# Which bistable defects does a one-week retention test at 200 K see, and how many?

## Question

I am modelling variable retention time in a DRAM array held at 200 K. Each defect in the model has two configurations of equal free energy, one of which makes its cell leak faster than the other. The mean dwell time in either configuration is

$$\tau=t_0\,e^{E/kT},$$

and the barrier $E$ differs from defect to defect. I call a defect observable if $\tau$ lies between my read-out interval, $t_1=$ 60 s, and the length of the run, one week or $t_2=$ 604800 s.

I assume an attempt time $t_0=$ 1 × 10⁻¹³ s. I also assume that the barriers are spread evenly from $E_a=$ 0.2 eV to $E_b=$ 1.4 eV, with $D=$ 10000 defects per eV in the whole array.

How many defects are observable, where do their barriers lie, and would I see the same ones at another temperature? Also, the flips are random, so a defect with $\tau>t_2$ may flip during my week and one with $\tau<t_2$ may fail to. Does the count survive when that is taken into account?

## Answer

The expected number of defects with mean dwell time between $t_1$ and $t_2$, and the barrier at the centre of that group, are

$$\boxed{N=D\,kT\ln\frac{t_2}{t_1},\qquad E_c=kT\ln\frac{\sqrt{t_1t_2}}{t_0}}\tag{1}$$

Here $k$ is Boltzmann's constant, and $\tau$ is the mean time between successive flips, so a round trip takes $2\tau$ on average. The density is defined so that $D\,dE$ is the expected number of defects with barrier in $dE$, each defect being counted once.

Write $\tau_a=t_0e^{E_a/kT}$ and $\tau_b=t_0e^{E_b/kT}$ for the shortest and longest mean dwell times in the population. Equation (1) requires the time window to lie inside this range:

$$\tau_a\le t_1<t_2\le\tau_b.\tag{2}$$

The first derivation below counts along the barrier axis. The second solves the switching kinetics and recovers the distribution of rates from the time dependence, which also gives the expected number of defects whose first flip falls between $t_1$ and $t_2$.

### Derivation 1: map the time window onto the barrier axis

At fixed $T$ the dwell time is a strictly increasing function of $E$, so it has the inverse

$$E(\tau)=kT\ln\frac{\tau}{t_0}.$$

The condition $t_1<\tau<t_2$ is therefore equivalent to $E_1<E<E_2$, with

$$E_1=kT\ln\frac{t_1}{t_0},\qquad E_2=kT\ln\frac{t_2}{t_0}.\tag{3}$$

The attempt time cancels in the width of this interval:

$$W=E_2-E_1=kT\ln\frac{t_2}{t_1}.$$

By (2), the whole interval lies where the density equals $D$. The number of defects in it is

$$N=\int_{E_1}^{E_2}D\,dE=DW=D\,kT\ln\frac{t_2}{t_1}.$$

Their mean barrier is

$$\frac1N\int_{E_1}^{E_2}E\,D\,dE=\frac{E_2^2-E_1^2}{2(E_2-E_1)}=\frac{E_1+E_2}{2}=\frac{kT}{2}\ln\frac{t_1t_2}{t_0^2},$$

which is $E_c$ of (1). Because the density is flat, this barrier is at once the mean, the median and the midpoint of the window. The arithmetic mean of the two limiting barriers corresponds to the geometric mean of the two limiting times.

### Derivation 2: solve the kinetics and invert a Laplace transform

**One defect.** Let each defect be a two-state Markov process that leaves either state at the rate $r=t_0^{-1}e^{-E/kT}$. Start a clock at $t=0$, and let $S(E,t)$ be the probability that the defect has not yet flipped. Both states have the same escape rate, so whichever one it starts in,

$$\frac{\partial S}{\partial t}=-rS,\qquad S(E,0)=1,\qquad\text{hence}\qquad S=e^{-rt}.$$

The probability density of the first flip is $-\partial S/\partial t=re^{-rt}$. Its mean is $1/r$, which identifies $1/r$ with $\tau$.

Since $\partial r/\partial E=-r/kT$, we also have $\partial S/\partial E=(rt/kT)\,S$. Comparing the two derivatives gives

$$-\frac{\partial S}{\partial t}=\frac{kT}{t}\,\frac{\partial S}{\partial E}.\tag{4}$$

**The array.** Let $J(t)$ be the expected number of defects per unit time that flip for the first time at $t$. By (4), the sum over all barriers is the integral of a derivative:

$$J(t)=\int_{E_a}^{E_b}D\left(-\frac{\partial S}{\partial t}\right)dE=\frac{DkT}{t}\,\bigl[S(E_b,t)-S(E_a,t)\bigr].$$

Inserting $S$ at the two ends,

$$J(t)=DkT\;\frac{e^{-t/\tau_b}-e^{-t/\tau_a}}{t}.\tag{5}$$

**The spectrum of rates.** Now describe the same population by the unknown number $n(r)\,dr$ of defects with rate in $dr$. Each contributes $re^{-rt}$ to $J$, so

$$J(t)=\int_0^\infty r\,n(r)\,e^{-rt}\,dr.$$

Thus $J$ is the Laplace transform of $r\,n(r)$. The fraction in (5) is itself a Laplace transform:

$$\frac{e^{-t/\tau_b}-e^{-t/\tau_a}}{t}=\int_{1/\tau_b}^{1/\tau_a}e^{-rt}\,dr.$$

The population is finite and its rates are bounded, so $r\,n(r)\,dr$ is a finite measure. By the uniqueness theorem for Laplace transforms, such a measure is fixed by its transform for $t>0$. It follows that

$$n(r)=\frac{DkT}{r}\quad\text{for}\quad\frac1{\tau_b}<r<\frac1{\tau_a},\tag{6}$$

and $n(r)=0$ outside that range.

**The count and the centre.** A mean dwell time between $t_1$ and $t_2$ means a rate between $1/t_2$ and $1/t_1$. Under condition (2),

$$N=\int_{1/t_2}^{1/t_1}\frac{DkT}{r}\,dr=D\,kT\ln\frac{t_2}{t_1}.$$

The median rate $r_c$ divides this group into equal halves:

$$DkT\ln(r_ct_2)=DkT\ln\frac{1}{r_ct_1},\qquad\text{so}\qquad r_c=\frac1{\sqrt{t_1t_2}}.$$

The barrier that produces this rate is $-kT\ln(r_ct_0)=kT\ln(\sqrt{t_1t_2}/t_0)$. Both parts of (1) are recovered.

### Counting actual flips

The kinetic route also counts a group defined by events: the defects that stay put until $t_1$ and have flipped by $t_2$. A defect belongs to this group with probability

$$w(E)=e^{-t_1/\tau}-e^{-t_2/\tau},$$

which replaces the sharp window by a smooth one. The expected size of the group follows from (5):

$$N_{\rm flip}=\int_{t_1}^{t_2}J\,dt=DkT\left[\ln\frac{t_2}{t_1}-\delta\right],$$

$$\delta=\int_{t_1}^{t_2}\left(1-e^{-t/\tau_b}+e^{-t/\tau_a}\right)\frac{dt}{t}.$$

The integrand is positive. Using $1-e^{-x}<x$ and $e^{-x}<1/x$ for $x>0$ gives

$$0<\delta<\frac{t_2}{\tau_b}+\frac{\tau_a}{t_1}.\tag{7}$$

So $N_{\rm flip}\to N$ as $t_2/\tau_b\to0$ and $\tau_a/t_1\to0$. In that limit the defects that enter the group from outside the sharp window balance those inside it that are missed.

The centre does shift. Take the defects that first flip at time $t$ and substitute $\xi=rt$, so that $E=kT[\ln(t/t_0)-\ln\xi]$ and $|dE|=kT\,d\xi/\xi$. In the same limit $\xi$ runs from $0$ to $\infty$, $J=DkT/t$, and their mean barrier is

$$\frac1{J}\int E\,D\,re^{-rt}\,dE=kT\int_0^\infty\left[\ln\frac{t}{t_0}-\ln\xi\right]e^{-\xi}\,d\xi=kT\left[\ln\frac{t}{t_0}+\gamma\right].$$

Here $\gamma=-\int_0^\infty e^{-\xi}\ln\xi\,d\xi=$ 0.5772 is Euler's constant. Averaging over $t_1<t<t_2$ with the weight $J\,dt\propto dt/t$ turns $\ln(t/t_0)$ into $\ln(\sqrt{t_1t_2}/t_0)$, so

$$\langle E\rangle_{\rm flip}=E_c+\gamma\,kT.\tag{8}$$

### What each route assumes

**Both routes** assume the following.

- Each defect is symmetric, so one time $\tau$ describes both of its states.
- The temperature is constant during the run, and no defect is created, destroyed or changed in barrier.
- All defects share one $t_0$. Its value sets the centre of the window and drops out of the count.
- Condition (2) holds. If it fails, the count is $D$ times the length of the overlap of $[E_1,E_2]$ with $[E_a,E_b]$.

Neither route needs the defects to be statistically independent, because expectation values add regardless of correlations. Both count defects. To read $N$ as a number of cells, add the premises that a cell holds at most one such defect and that its two retention times can be told apart by the test.

**Derivation 1** uses the mean dwell time and makes no assumption about how individual dwell times are distributed around it. It needs the density to be constant between $E_1$ and $E_2$, and places no condition on it elsewhere. It also extends directly to a sloping density $D+D'(E-E_c)$ that stays positive across the window. The odd term integrates to zero, so $N$ is unchanged, while the mean barrier moves by

$$\frac{1}{DW}\int_{-W/2}^{W/2}D'u^2\,du=\frac{D'W^2}{12D},\qquad u=E-E_c.$$

Since this route contains no waiting-time distribution, it makes no statement about which defects flip in a given run.

**Derivation 2** adds the premise of memoryless switching, which gives the exponential $S$ and makes $J$ a Laplace transform. As written, it also needs the density to be constant over the whole range from $E_a$ to $E_b$, since $D$ was taken outside the integral leading to (5). In return it yields $J(t)$ and the bound (7). The equality $N_{\rm flip}=N$ and the shift (8) need the further limit in which both ends of the distribution are far from the window. They refer to flips in continuous time, whether or not a read-out catches them.

The Markov premise also separates the dwell time from the relaxation time. The probability $p$ of one state obeys $\dot p=-rp+r(1-p)=-2r(p-\tfrac12)$, so it relaxes in a time $\tau/2$. Placing the window on that time amounts to replacing $t_1,t_2$ by $2t_1,2t_2$ in (1) and (2), which keeps $N$ and raises $E_c$ by $kT\ln2$.

### Numbers for the model array

All values below rest on your assumed $t_0$, $D$, $E_a$ and $E_b$. At 200 K the thermal energy is $kT=$ 17.2 meV. The extreme dwell times are $\tau_a=$ 1.1 × 10⁻⁸ s and $\tau_b=$ 1.9 × 10²² s, so (2) is satisfied.

The window is 159 meV wide and centred at 0.666 eV. It holds $N=$ 1590 defects, or 13.2 % of the population.

The bound (7) gives $\delta<$ 1.8 × 10⁻¹⁰, to be compared with $\ln(t_2/t_1)=$ 9.22. Integrating $Dw$ outside the sharp window gives 175 defects gained by chance, and integrating $D(1-w)$ inside it gives 175 missed. By (8), the mean barrier of the group defined by first flips lies 9.95 meV above $E_c$.

The count grows logarithmically with the length of the run. A second week adds $DkT\ln2=$ 119 defects. Doubling $N$ requires a run of length $t_2^2/t_1$, which is 10080 weeks.

### How the window moves with temperature

Take $t_0$ and the barriers to be independent of temperature, and keep $t_1$ and $t_2$ fixed. Both edges in (3) are then proportional to $T$, so the window moves and widens together. Its centre advances by $k\ln(\sqrt{t_1t_2}/t_0)=$ 3.33 meV per kelvin. Condition (2) holds in each row of the table.

| $T$ (K) | $E_1$ (eV) | $E_c$ (eV) | $E_2$ (eV) | $N$ |
|---|---|---|---|---|
| 150 | 0.440 | 0.499 | 0.559 | 1192 |
| 200 | 0.586 | 0.666 | 0.745 | 1589 |
| 300 | 0.880 | 0.999 | 1.118 | 2383 |

The windows at $T$ and $T'$ overlap when each one's lower edge lies below the other's upper edge. By (3), this means

$$\frac{\ln(t_1/t_0)}{\ln(t_2/t_0)}<\frac{T'}{T}<\frac{\ln(t_2/t_0)}{\ln(t_1/t_0)}.$$

For your run, $T'$ must lie between 157 K and 254 K. A defect at the centre of your window has a mean dwell time of 6020 s at 200 K. At 300 K that time falls to 15.4 ms, below the read-out interval. The same test at 300 K therefore has 1.5 times as many observable defects, and none of them belongs to the observable set at 200 K.

Temperature varies along the horizontal axis of the figure, which shows the edges and centre of the window rising in proportion to $T$ at fixed $t_1=$ 60 s, $t_2=$ 604800 s and $t_0=$ 1 × 10⁻¹³ s. The two horizontal lines enclose the barriers observable in your run at 200 K. The moving window shares defects with that band only between 157 K, where its upper edge crosses the lower line, and 254 K, where its lower edge crosses the upper line.

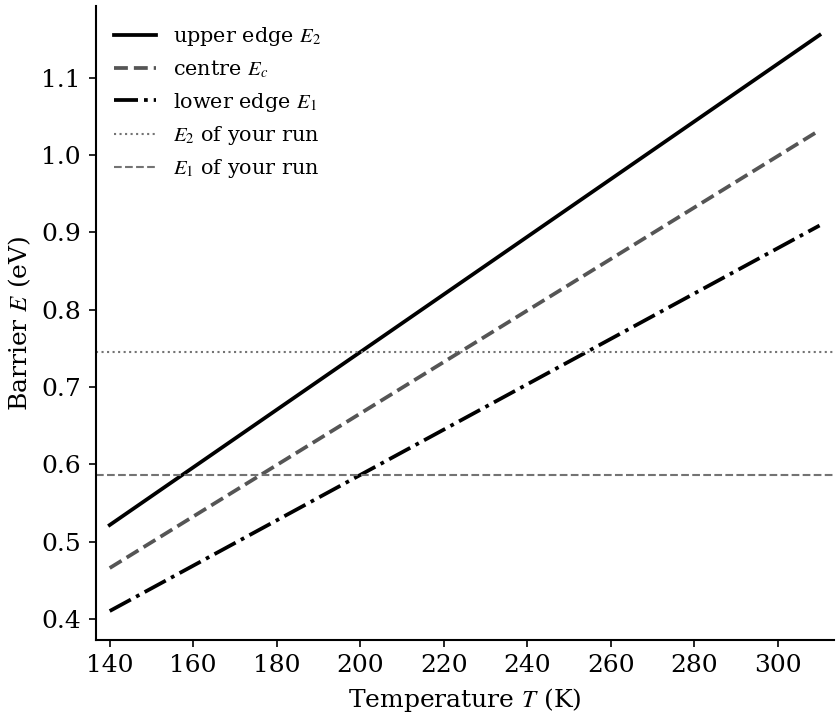

